# Equilibrium between SPS and its monomer MPS

**Problem.** The disulfide SPS, bis(3-sulfopropyl) disulfide, is reduced to the thiol MPS, 3-mercapto-1-propanesulfonate, in an acid copper sulfate bath. Derive the equilibrium concentration of MPS as a function of the electrode potential, the acidity and the concentration of SPS. Find how it responds to each of them, and evaluate it for a model bath at open circuit.

## Premises and conventions

1. The sulfonate groups are deprotonated and the thiol group is protonated. The species are therefore SPS$^{2-}$ and MPS$^-$, and the reaction is
$$\mathrm{SPS^{2-}+2H^++2e^-\rightleftharpoons 2\,MPS^-}.$$
The charge is $-2$ on each side. [MPS] counts free thiol, not thiol bound in copper complexes.
2. Activities are ideal. With $c^\circ=1$ mol/L, write
$$s=\frac{[\mathrm{SPS}]}{c^\circ},\qquad h=\frac{[\mathrm{H^+}]}{c^\circ},\qquad m=\frac{[\mathrm{MPS}]}{c^\circ}.$$
3. The potential $E$ is measured against the standard hydrogen electrode (SHE) at the same temperature $T$. The liquid junction potential is zero, so both solutions have the same electric potential $\phi$.
4. The SPS/MPS couple is in equilibrium with the electrode. This is a separate premise from open circuit: open circuit sets the sum of all electrode currents to zero, whereas equilibrium sets the net current of this one reaction to zero.

## Step 1: Condition of equilibrium

Let $\tilde\mu_i$ be the electrochemical potential per mole. At fixed temperature and pressure, an advance $d\xi$ of the reaction changes the Gibbs energy by
$$dG=\left(2\tilde\mu_{\rm MPS}-\tilde\mu_{\rm SPS}-2\tilde\mu_{\rm H^+}-2\tilde\mu_e\right)d\xi .$$
At equilibrium, neither sign of $d\xi$ may lower $G$. The bracket therefore vanishes:
$$\tilde\mu_{\rm SPS}+2\tilde\mu_{\rm H^+}+2\tilde\mu_e=2\tilde\mu_{\rm MPS}.\tag{1}$$

For ideal solutes of charge number $z_i$, $\tilde\mu_i=\mu_i^\circ+RT\ln(c_i/c^\circ)+z_iF\phi$. Hence
$$\begin{aligned}
\tilde\mu_{\rm SPS}&=\mu_{\rm SPS}^\circ+RT\ln s-2F\phi,\\
\tilde\mu_{\rm H^+}&=\mu_{\rm H^+}^\circ+RT\ln h+F\phi,\\
\tilde\mu_{\rm MPS}&=\mu_{\rm MPS}^\circ+RT\ln m-F\phi .
\end{aligned}$$

## Step 2: The electrons expressed through $E$

One mole of electrons carries the charge $-F$. The measured potential is thus defined by
$$\tilde\mu_e-\tilde\mu_e^{\rm SHE}=-FE .$$
In the reference electrode, $\mathrm{H^++e^-\rightleftharpoons\tfrac12H_2}$ is in equilibrium with $\mathrm{H^+}$ at unit activity and hydrogen in its standard state:
$$\mu_{\rm H^+}^\circ+F\phi+\tilde\mu_e^{\rm SHE}=\tfrac12\mu_{\rm H_2}^\circ .$$
Eliminating $\tilde\mu_e^{\rm SHE}$ gives
$$\tilde\mu_e=\tfrac12\mu_{\rm H_2}^\circ-\mu_{\rm H^+}^\circ-F\phi-FE.\tag{2}$$

## Step 3: Nernst equation

Insert the solute potentials and (2) into (1). The terms in $\phi$ on the left sum to $-2F\phi+2F\phi-2F\phi=-2F\phi$. The right side also contains $-2F\phi$, so $\phi$ cancels. The terms $\pm2\mu_{\rm H^+}^\circ$ cancel on the left. What remains is
$$\mu_{\rm SPS}^\circ+\mu_{\rm H_2}^\circ+RT\ln(sh^2)-2FE=2\mu_{\rm MPS}^\circ+RT\ln m^2 .$$
Define the standard potential
$$E^\circ=\frac{\mu_{\rm SPS}^\circ+\mu_{\rm H_2}^\circ-2\mu_{\rm MPS}^\circ}{2F}.$$
Then
$$E=E^\circ+\frac{RT}{2F}\ln\frac{s\,h^2}{m^2}.\tag{3}$$

## Step 4: Concentration of MPS

Multiply (3) by $2F/RT$ and take the exponential:
$$m^2=s\,h^2\exp\!\left[-\frac{2F(E-E^\circ)}{RT}\right].$$
Since $m$, $h$ and $s$ are positive, the positive square root applies:
$$\boxed{\;m=h\,s^{1/2}\exp\!\left[-\frac{F(E-E^\circ)}{RT}\right]\;}\tag{4}$$
In concentrations, this reads
$$[\mathrm{MPS}]=[\mathrm{H^+}]\left(\frac{[\mathrm{SPS}]}{c^\circ}\right)^{1/2}\exp\!\left[-\frac{F(E-E^\circ)}{RT}\right].$$
The two electrons give the factor 2 in the exponent of $m^2$. The two MPS formed per SPS remove it again when the root is taken.

## Step 5: Response to potential, acidity and SPS

The logarithm of (4) is
$$\ln m=\ln h+\tfrac12\ln s-\frac{F(E-E^\circ)}{RT}.$$
Differentiating with respect to one variable while the other two are held fixed gives
$$\frac{\partial\ln m}{\partial E}=-\frac{F}{RT},\qquad
\frac{\partial\ln m}{\partial\ln h}=1,\qquad
\frac{\partial\ln m}{\partial\ln s}=\frac12 .$$

A tenfold rise of $m$ at fixed $h$ and $s$ therefore requires $E$ to fall by
$$\Delta_{10}=\frac{RT\ln10}{F},$$
which is 59.2 mV at 298.15 K. By contrast, a tenfold rise of $s$ at fixed $E$ and $h$ multiplies $m$ by $\sqrt{10}$.

## Step 6: Bath with a fixed total of SPS and MPS

The potential response in Step 5 holds $s$ fixed. In a closed bath of constant volume, with SPS and free MPS as the two forms of the additive, each SPS consumed yields two MPS. The conserved total, expressed as SPS, is
$$\tau=s+\frac m2 .$$
Let $k=h\exp[-F(E-E^\circ)/RT]$, with $h$ held fixed. Equation (4) becomes $m^2=k^2s=k^2(\tau-m/2)$, or
$$m^2+\frac{k^2}{2}m-k^2\tau=0 .$$
The product of the two roots is $-k^2\tau<0$, so one root is positive:
$$m=\frac k4\left(\sqrt{k^2+16\tau}-k\right).\tag{5}$$
For $k\to\infty$ this tends to $2\tau$, which is complete conversion.

For the slope, use $ds=-dm/2$ in $d\ln m=d\ln k+\tfrac12\,ds/s$:
$$d\ln m=d\ln k-\frac{m}{4s}\,d\ln m .$$
Since $d\ln k/dE=-F/RT$,
$$\left(\frac{\partial\ln m}{\partial E}\right)_{\tau,h}=-\frac{F}{RT}\,\frac{1}{1+m/(4s)}.\tag{6}$$
The depletion of SPS thus weakens the response. The local potential change per decade of MPS is $\Delta_{10}[1+m/(4s)]$.

## Numerical illustration: model bath at open circuit

A model acid copper sulfate bath at 298.15 K contains 50 µmol/L SPS at equilibrium and 0.5 mol/L $\mathrm{H^+}$. The given open-circuit reading is $E=$ 0.30 V against the SHE. The standard potential of the couple is an assumed parameter, $E^\circ=$ 0.12 V, so the MPS concentrations below are those of the model.

**Exponent.**
$$\frac{F(E-E^\circ)}{RT}=7.01.$$

**Concentration.** With $s=$ 5.00 × 10⁻⁵ and $h=$ 0.5, equation (4) gives $m=$ 3.20 × 10⁻⁶, hence
$$[\mathrm{MPS}]=3.20\ \text{µmol/L}.$$

**Check.** Inserting these values of $s$, $h$ and $m$ into (3) returns $E=$ 0.300 V, the given reading.

**Responses.** The following changes start from this state, with $h$ held fixed.

| Change | [MPS] in µmol/L |
|---|---|
| none | 3.20 |
| SPS raised to 200 µmol/L, $E$ fixed | 6.41 |
| $E$ lowered by 59.2 mV, SPS fixed | 32.0 |

Four times the SPS doubles the MPS, while the potential step multiplies it by ten.

**Closed bath.** The total additive, expressed as SPS, is $[\mathrm{SPS}]+[\mathrm{MPS}]/2=$ 51.6 µmol/L. If this total is conserved, (6) gives a local potential change of 60.1 mV per decade of MPS, compared with 59.2 mV at fixed SPS.

Step 6 is illustrated by the plot of [MPS] against $E$, once with SPS fixed at 50 µmol/L and once with the total fixed at 51.6 µmol/L, both at 298.15 K and 0.5 mol/L $\mathrm{H^+}$. The two curves meet at the open-circuit reading and nearly coincide above it. Towards lower $E$ the line for fixed SPS keeps rising, whereas the closed bath levels off at complete conversion, $2\tau c^\circ=$ 103 µmol/L.

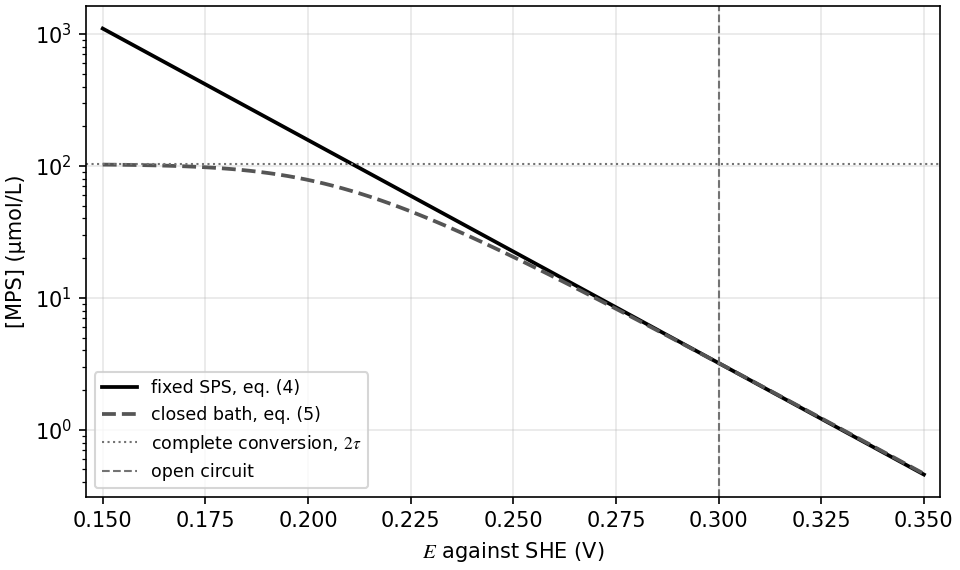

